**Problem.** A copper-coated relief has pitch $p=2$ µm and profile $z=f(x)=a\cos Kx$, with $K=2\pi/p$. Light of vacuum wavelength $\lambda=5$ µm falls on it normally from above, with its electric field along the grooves. The coating is modelled as a perfect conductor, with vacuum above it.

Find the largest peak-to-valley depth $d=2a$ for which the outgoing Rayleigh series converges down to the groove bottoms. Then decide the cases $d=240$ nm and $d=400$ nm.

**Solution, as comments on the usual short proof**

**1. "Above the crests, expand in outgoing waves."** With time factor $e^{-i\omega t}$ and $k=2\pi/\lambda$, the total electric field for $z>a$ is

$$u=e^{-ikz}+\sum_n A_n e^{inKx+i\gamma_n z},\qquad \gamma_n=\sqrt{k^2-n^2K^2},$$

where $\gamma_n$ is positive real or positive imaginary. Since $\lambda>p$, every order with $n\neq0$ is evanescent. The question is whether this same series converges for $-a\le z\le a$.

**2. "The coefficients follow from the surface."** Apply Green's theorem over one period, between the relief and a line above the crests, to $u$ and $v=e^{-inKx-i\gamma_n z}$. The side terms cancel by periodicity. The upper line gives $-2i\gamma_n pA_n$, and $u=0$ on the metal, so

$$A_n=\frac{1}{2i\gamma_n p}\int_0^p \varphi(x)\,e^{-inKx-i\gamma_n f(x)}\,dx,\qquad \varphi=\left.(\partial_z u-f'\,\partial_x u)\right|_{z=f}.$$

A flat mirror checks the factor: $u=e^{-ikz}-e^{ikz}$ has $\varphi=-2ik$, hence $A_0=-1$.

**3. "The wavelength drops out."** For large $n>0$, write $\gamma_n=i|\gamma_n|$. Then

$$nK-|\gamma_n|=\frac{k^2}{nK+|\gamma_n|}\to0 .$$

Thus $-i\gamma_n f$ may be replaced by $nKf$ at leading order. With $\theta=Kx$ and $b=Ka$, the integrand becomes $\varphi\,e^{n(-i\theta+b\cos\theta)}$. The wavelength remains in $\varphi$, but not in the exponent that grows with $n$.

**4. "Estimate the integral for large $n$."** On the real axis the integrand oscillates, and its modulus overestimates the integral. Shift the path to $\theta=t-is$, with $t$ and $s$ real. The exponential then has modulus

$$e^{n(-s+b\cosh s\cos t)},$$

which is largest at $t=0$. The lowest such maximum occurs where $b\sinh s=1$, at $s_0=\operatorname{arsinh}(1/b)$.

Two premises enter here: $\varphi$ continues analytically to $|\operatorname{Im}\theta|\le s_0$, and it is nonzero at the saddle $\theta=-is_0$. Laplace's method then gives

$$A_n\sim-\frac{\varphi(-is_0)}{2nK}\,\frac{e^{n\rho}}{\sqrt{2\pi n\sqrt{1+b^2}}},\qquad \rho=\sqrt{1+b^2}-\operatorname{arsinh}\frac1b,$$

where the argument of $\varphi$ is the value of $\theta$. Mirror symmetry about $x=0$ gives $A_{-n}=A_n$.

**5. "Hence the limit."** At height $z$ the terms behave as $n^{-3/2}e^{n(\rho-Kz)}$. The series converges for $z>z_c$ and diverges for $z<z_c$, where $z_c=\rho/K$. Convergence below the groove bottoms, and so throughout the grooves, requires $z_c<-a$, or

$$\operatorname{arsinh}\frac1b>b+\sqrt{1+b^2}.$$

Insert $b=1/\sinh s_0$. The right side becomes $(1+\cosh s_0)/\sinh s_0=\coth(s_0/2)$, so the condition is

$$s_0\tanh\frac{s_0}{2}>1 .$$

The left side rises steadily from zero, so there is one threshold, $s_0=1.5434$. Since $b$ falls as $s_0$ rises,

$$\frac{2\pi a}{p}<0.4477,\qquad \frac dp<\frac{0.4477}{\pi}=0.1425.$$

For the given pitch, the limiting depth is $d_c=0.1425\times 2$ µm $=285.0$ nm.

**6. "Check the two reliefs."** At the groove bottom, the ratio of successive term magnitudes tends to $q=e^{\rho+b}$.

| Quantity | Shallow relief | Deep relief |
|---|---:|---:|
| $d$ (nm) | 240 | 400 |
| $b=\pi d/p$ | 0.377 | 0.628 |
| $\rho$ | −0.634 | −0.0635 |
| $z_c=p\rho/(2\pi)$ (nm) | −202 | −20.2 |
| groove bottom $-d/2$ (nm) | −120 | −200 |
| $q$ | 0.774 | 1.76 |

The shallow relief has $q<1$: its series converges throughout the grooves. The deep relief has $q>1$: its series diverges at the groove bottoms.

The convergence limit $z_c$ is compared with the groove bottom $-d/2$ as the depth varies, at the fixed pitch $p=2$ µm. The two curves cross at $d_c=285.0$ nm. The bottom of the 240 nm relief lies above the convergence limit, that of the 400 nm relief below it.

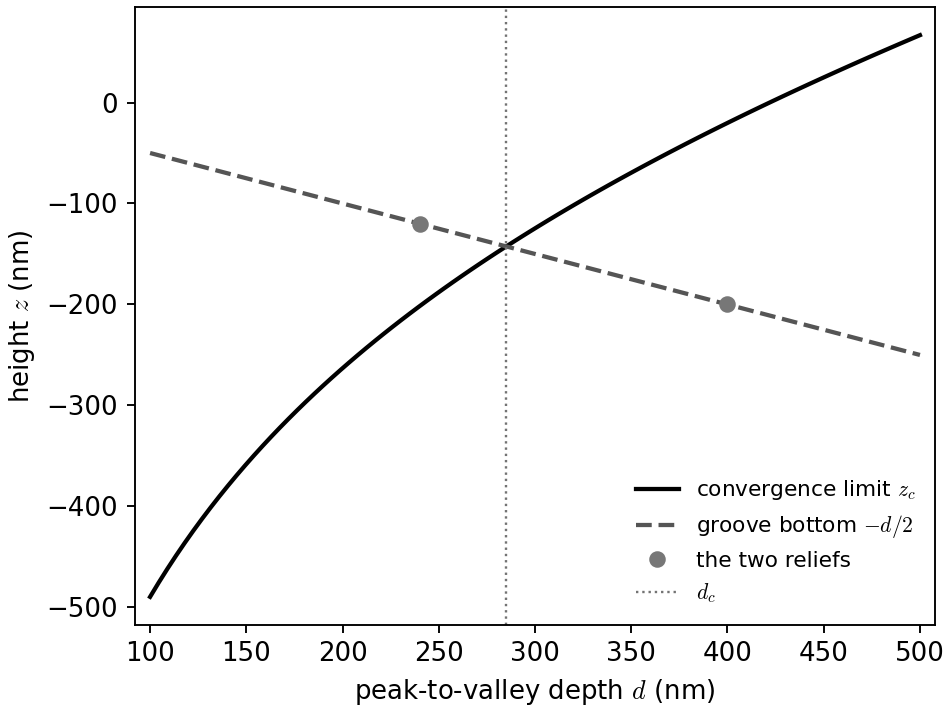

**7. "But the coefficients decay."** They do so in both reliefs, because $\rho<0$. In the deep one, however, the factor $e^{nKa}$ at the groove bottom outgrows that decay. Decay of $A_n$ alone therefore does not establish convergence in the grooves.

**Answer.** Under the stated premises, the depth must lie below $285.0$ nm. The 240 nm relief meets the condition; the 400 nm relief does not. Changing $\lambda$ at fixed pitch leaves this limit unchanged as long as the same premises hold and no $\gamma_n$ vanishes.